Logarithmic detrapping from a uniform band of trap energies

Traps of a single energy empty exponentially in time. Traps whose energies fill a wide band evenly lose, over a range of times derived below, equal numbers of electrons in equal intervals of ln t. At each line marked "Predict", write down your answer before reading on.

1. Premises

Consider border traps, that is, traps in a gate oxide that lie close enough to the semiconductor to exchange electrons with it. There are N traps per unit area, and n(t) is the mean number per unit area that are filled at time t. The model has five premises.

(P1) Each trap holds at most one electron and empties independently of the others.

(P2) All traps are filled at t = 0. Afterwards the emitted electrons are carried away, and no trap captures an electron.

(P3) A filled trap emits with a probability per unit time 1/τ, where

τ(E) = τ₀ exp(E/kT).   (1)

Here E is the activation energy for emission, k is Boltzmann's constant and T is the temperature. A larger E means a slower trap. The prefactor τ₀ includes any factor for tunnelling out of the oxide and is the same for all traps.

(P4) T, τ₀ and the energy E of each trap stay constant while the traps empty.

(P5) The energies are spread evenly from E_lo > 0 to E_hi = E_lo + D. An interval dE inside this band contains (N/D) dE traps per unit area, and there are none outside it.

The symbol ln t stands for the natural logarithm of t divided by a fixed reference time, which drops out of all differences and derivatives.

2. From one trap to the band

Let f(E, t) be the probability that a trap of energy E is still filled. In a time dt it loses its electron with probability dt/τ, and by (P2) nothing refills it. Hence ∂f/∂t = −f/τ with f = 1 at t = 0. Since τ is constant by (P4),

f(E, t) = exp[−t/τ(E)].   (2)

By (P1) the mean number of filled traps is the sum of these probabilities, and (P5) turns the sum into an integral from E_lo to E_hi:

n(t) = (N/D) ∫ exp[−t/τ(E)] dE.   (3)

The two edges of the band define the shortest and the longest time constant:

t_min = τ₀ exp(E_lo/kT),   t_max = τ₀ exp(E_hi/kT).   (4)

Predict: The traps are spread evenly in E. In what function of τ are they spread evenly, and with what density?

Equation (1) gives dE = kT d(ln τ). The traps are therefore spread evenly in ln τ, and their number per unit of ln τ is

S = N kT/D.   (5)

The band covers the interval ln(t_max/t_min) = D/kT, so that S ln(t_max/t_min) = N, which accounts for all the traps.

3. A front that moves through the band

Predict: At a fixed time, how does f depend on E? What happens to that dependence when the time is multiplied by ten?

Define E_t = kT ln(t/τ₀), the energy at which the time constant equals the elapsed time, and measure energy from it by z = (E − E_t)/kT. Then t/τ = exp(−z), and (2) becomes

f = exp[−exp(−z)].   (6)

This function tends to 0 for large negative z and to 1 for large positive z. Solving it for z gives z = −ln(−ln f), so f rises from 1/10 to 9/10 over an energy interval of 3.08 kT. Traps well below E_t are empty and traps well above it are filled.

Time enters (6) through E_t alone. The front therefore keeps its shape and moves to higher energy by kT per unit of ln t, or by kT ln 10 per decade. While the whole front lies inside the band, it should empty (N/D) × kT = S traps per unit of ln t. The next two sections turn this expectation into a formula.

4. Doing the integral

Predict: Which substitution removes the double exponential from (3), and what do the limits become?

Take u = t/τ(E) = (t/τ₀) exp(−E/kT) at fixed t > 0. Then du = −u dE/kT, so dE = −kT du/u. The lower edge E_lo maps to u = t/t_min and the upper edge E_hi maps to the smaller value u = t/t_max. Exchanging the limits absorbs the minus sign:

n(t) = S ∫ [exp(−u)/u] du,   from u = t/t_max to u = t/t_min.   (7)

The exponential integral is defined for x > 0 by

E₁(x) = ∫ [exp(−u)/u] du,   from u = x to ∞.   (8)

The integral in (7) is the integral from t/t_max to infinity minus the integral from t/t_min to infinity. Therefore

n(t) = N (kT/D) [E₁(t/t_max) − E₁(t/t_min)].   (9)

Under (P1) to (P5) this holds for every t > 0 and every width D. The integrand of (8) is positive, so E₁ decreases with its argument, and the bracket in (9) is positive.

Predict: What must (9) become when the band shrinks to a single level?

As D → 0 both limits in (7) approach t/τ, and exp(−u) can be taken outside the integral. What remains is the integral of du/u, which equals D/kT. Thus n → N exp(−t/τ), the decay (2) of N identical traps.

5. The loss per unit of ln t

Predict: Differentiate (9) with respect to ln t. Can the loss per unit of ln t exceed S?

From (8), dE₁/dx = −exp(−x)/x. If x is proportional to t, then d/d(ln t) = x d/dx, and the derivative of E₁(x) with respect to ln t is −exp(−x). The loss per unit of ln t is then

s(t) = −dn/d(ln t) = S [exp(−t/t_max) − exp(−t/t_min)].   (10)

The first exponential is less than 1 and the second is positive, so s stays below S. For t ≪ t_max the first is close to 1, and for t ≫ t_min the second is close to 0. When both conditions hold,

−dn/d(ln t) ≈ N kT/D,   t_min ≪ t ≪ t_max.   (11)

To give these inequalities a quantitative meaning, use 1 − exp(−x) < x for x > 0. The fractional shortfall of the slope then obeys

1 − s/S = [1 − exp(−t/t_max)] + exp(−t/t_min) < t/t_max + exp(−t/t_min).

Choose a tolerance δ between 0 and 1 and require each of the last two terms to be at most δ/2. The slope is then within a fraction δ of S throughout the window

t_min ln(2/δ) ≤ t ≤ (δ/2) t_max.   (12)

Since t_max/t_min = exp(D/kT), this window has a nonzero length when D/kT > ln[(2/δ) ln(2/δ)]. This is the sense in which the band has to be wide compared with kT.

Predict: How does the rate of emission depend on time inside the window?

The rate is −dn/dt = s/t. With q the elementary charge, the magnitude of the charge released per unit area and time is qs/t, which is within the fraction δ of qS/t. It falls as 1/t.

6. The logarithmic law and its constant

Equation (11) fixes the slope of a straight line of n against ln t. Its position follows from the behaviour of E₁ at small and at large argument.

Predict: A sharp step at E_t would leave N(E_hi − E_t)/D = S ln(t_max/t) traps filled. Does the smooth front (6) leave more than this or fewer?

For small argument, integrate (8) by parts:

E₁(x) = −exp(−x) ln x + ∫ exp(−u) ln u du,   from u = x to ∞.

As x → 0, the product [1 − exp(−x)] ln x vanishes, and the integral tends to Euler's integral, whose value is −γ. Here γ = 0.5772 is Euler's constant. Hence E₁(x) + ln x tends to −γ. The derivative of E₁(x) + ln x is [1 − exp(−x)]/x, and integrating it from 0 gives

E₁(x) = −γ − ln x + R(x),   (13)

R(x) = ∫ {[1 − exp(−u)]/u} du,   from u = 0 to x.

The integrand of R lies between 0 and 1 and tends to 1 as u → 0. So 0 < R(x) < x, and R(x)/x → 1 as x → 0.

For large argument, replace 1/u in (8) by its largest value 1/x. This gives

0 < E₁(x) < exp(−x)/x.   (14)

Now insert (13) for the first term of (9):

n(t) = n_log(t) + S [R(t/t_max) − E₁(t/t_min)],

n_log(t) = S [ln(t_max/t) − γ].   (15)

The bounds on R and E₁ enclose the difference between the full result and the straight line:

−S (t_min/t) exp(−t/t_min) < n − n_log < S t/t_max.   (16)

Both bounds are small compared with S when t_min ≪ t ≪ t_max. In that range n follows the logarithmic law (15), and the smooth front leaves γS fewer traps filled than the sharp step at E_t would.

7. Where the constant comes from

Predict: Where must a sharp step be placed to leave the same number of traps filled as the front (6)?

Place it at z = z₀, and take the front to be far from both band edges, so that z may run over the whole real line. The filled traps below the step must balance the empty traps above it: the integral of f from −∞ to z₀ must equal the integral of 1 − f from z₀ to ∞. Integrate each side by parts, and use the fact that df/dz has unit integral. The condition becomes

z₀ = ∫ z (df/dz) dz,   from z = −∞ to ∞.

With u = exp(−z) we have z = −ln u and f = exp(−u), so z₀ is the integral of −exp(−u) ln u from 0 to ∞. By Euler's integral, z₀ = γ. The equivalent sharp step lies at

E_d = kT [ln(t/τ₀) + γ].   (17)

Counting the traps above it gives N(E_hi − E_d)/D, which by (4) and (5) is the line (15) again.

8. The two ends of the transient

Predict: The line (15) grows without limit as t → 0 and turns negative at long times. What does n do instead?

For short times, apply (13) to both terms of (9). The constants cancel, and the logarithms combine into S ln(t_max/t_min) = N:

n(t) = N − S [R(t/t_min) − R(t/t_max)].

Thus n → N as t → 0, as (P2) requires. Since R(x)/x → 1, the loss begins linearly in time:

N − n ≈ S t (1/t_min − 1/t_max),   t ≪ t_min.

For long times, drop the subtracted term in (9) and apply (14):

0 < n(t) < S (t_max/t) exp(−t/t_max).

Beyond t_max the remaining population stays positive and decays at least as fast as the exponential of the slowest trap.

9. What a transient determines

Predict: Which of N, D, E_lo and τ₀ can be found from one transient at one temperature?

The slope in the window gives S/kT = N/D, the number of traps per unit area and energy. The total loss from start to finish gives N, and the two together give D. The extended line (15) meets n = N at t = exp(−γ) t_min and n = 0 at t = exp(−γ) t_max, so these two intercepts give t_min and t_max. Halfway between them on the logarithmic axis the line passes N/2, at

t_half = exp(−γ) √(t_min t_max).   (18)

The position of the band remains undetermined. Raising every energy by ΔE while multiplying τ₀ by exp(−ΔE/kT) leaves each time constant (1) unchanged, and with it the whole transient.

A second temperature removes this ambiguity, under the added premise that N, E_lo, D and τ₀ do not depend on T. By (17), the line is

n_log = (N/D) {E_hi − kT [ln(t/τ₀) + γ]}.

Its slope is proportional to T, and the term containing T vanishes at t = exp(−γ) τ₀. The extended lines for different temperatures therefore cross at that time, at the height N E_hi/D. The crossing gives τ₀ and E_hi.

10. From trapped charge to gate voltage

Let the traps lie in a uniform sheet at a distance w from the gate, in an oxide of permittivity ε_r ε₀, where ε₀ is the vacuum permittivity. Define ΔV as the change of gate voltage, relative to the state with empty traps, that keeps the field and potential in the semiconductor unchanged.

Predict: What is the sign of ΔV while electrons are trapped?

The sheet carries the extra charge −qn per unit area. The field on its semiconductor side is held fixed, so by Gauss's law the field on its gate side, counted from the gate towards the semiconductor, rises by qn/(ε_r ε₀). This extra field acts over the distance w, giving

ΔV(t) = q w n(t)/(ε_r ε₀).   (19)

The shift is positive and proportional to n. In the logarithmic range it falls by q w S ln 10/(ε_r ε₀) per decade of time.

11. Numerical illustration: border traps in Al₂O₃ on GaN

Take a model of an Al₂O₃ gate oxide on GaN at T = 400 K, with border traps spread over D = 0.5 eV. Assume N = 2.0 × 10¹² cm⁻², E_lo = 0.6 eV and τ₀ = 0.1 ns. Assume also w = 18 nm and ε_r = 9. The results that rest on these assumed values belong to the model.

Predict: What fraction of the traps empties per decade, and which of the assumed values does that fraction depend on?

The fraction is (kT/D) ln 10, which contains none of them. With kT = 34.5 meV we have D/kT = 14.5. The loss is 6.89 % of N per unit of ln t, or 15.9 % per decade, and the time constants span 6.30 decades.

Equation (4) gives t_min = 3.63 ms and t_max = 7230 s. Equation (5) gives S = 1.38 × 10¹¹ cm⁻². For a tolerance δ = 0.02, the window (12) runs from 16.7 ms to 72.3 s. The table follows from (9), (15) and (10).

t (s)       n/N        n_log/N     s/S
0.0001      0.9981     1.2078      0.027
0.001       0.9822     1.0490      0.241
0.01        0.8891     0.8903      0.936
0.1         0.7316     0.7316      1.000
1           0.5728     0.5728      1.000
10          0.4142     0.4141      0.999
100         0.2563     0.2554      0.986
1000        0.1058     0.0966      0.871
10000       0.0082    -0.0621      0.251

In the first row the line lies above N and in the last row it is negative, while n stays between 0 and N. At 0.01 s the full result lies below the line by 0.0012 N, within the bound 0.0016 N from (16). At 1000 s it lies above the line by 0.0092 N, within the bound 0.0095 N.

The filled fraction n/N from (9) is plotted with the line (15) on a logarithmic time axis, for the model oxide at T = 400 K with D = 0.5 eV. Well between t_min and t_max the two nearly coincide and fall by 15.9 % of N per decade. Near these two times the full result bends away from the line, levelling off at n = N for short times and at zero for long times.

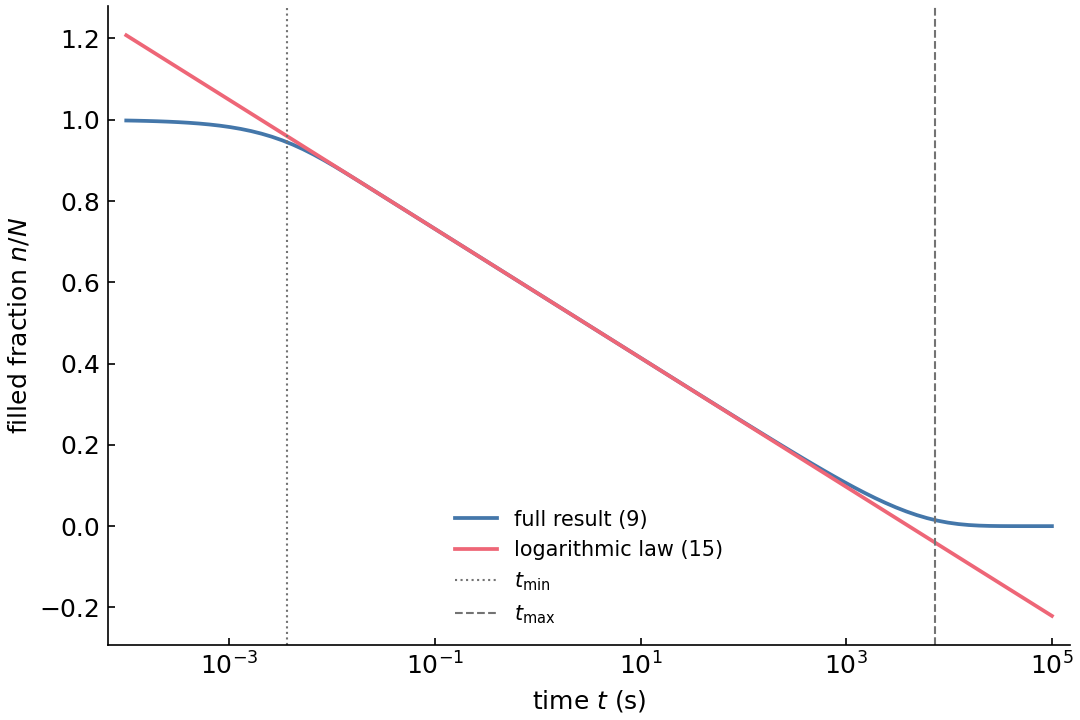

At t = 1 s the equivalent step (17) stands at 0.814 eV, inside the band that ends at E_hi = 1.10 eV, and charge leaves the traps at 2.21 × 10⁻⁸ A/cm². By (18), half the traps are empty after 2.88 s.

The voltage shift (19) starts at 0.724 V. In the logarithmic range the model oxide releases 3.17 × 10¹¹ electrons per cm² for every tenfold increase in time, and the shift falls by 115 mV per decade.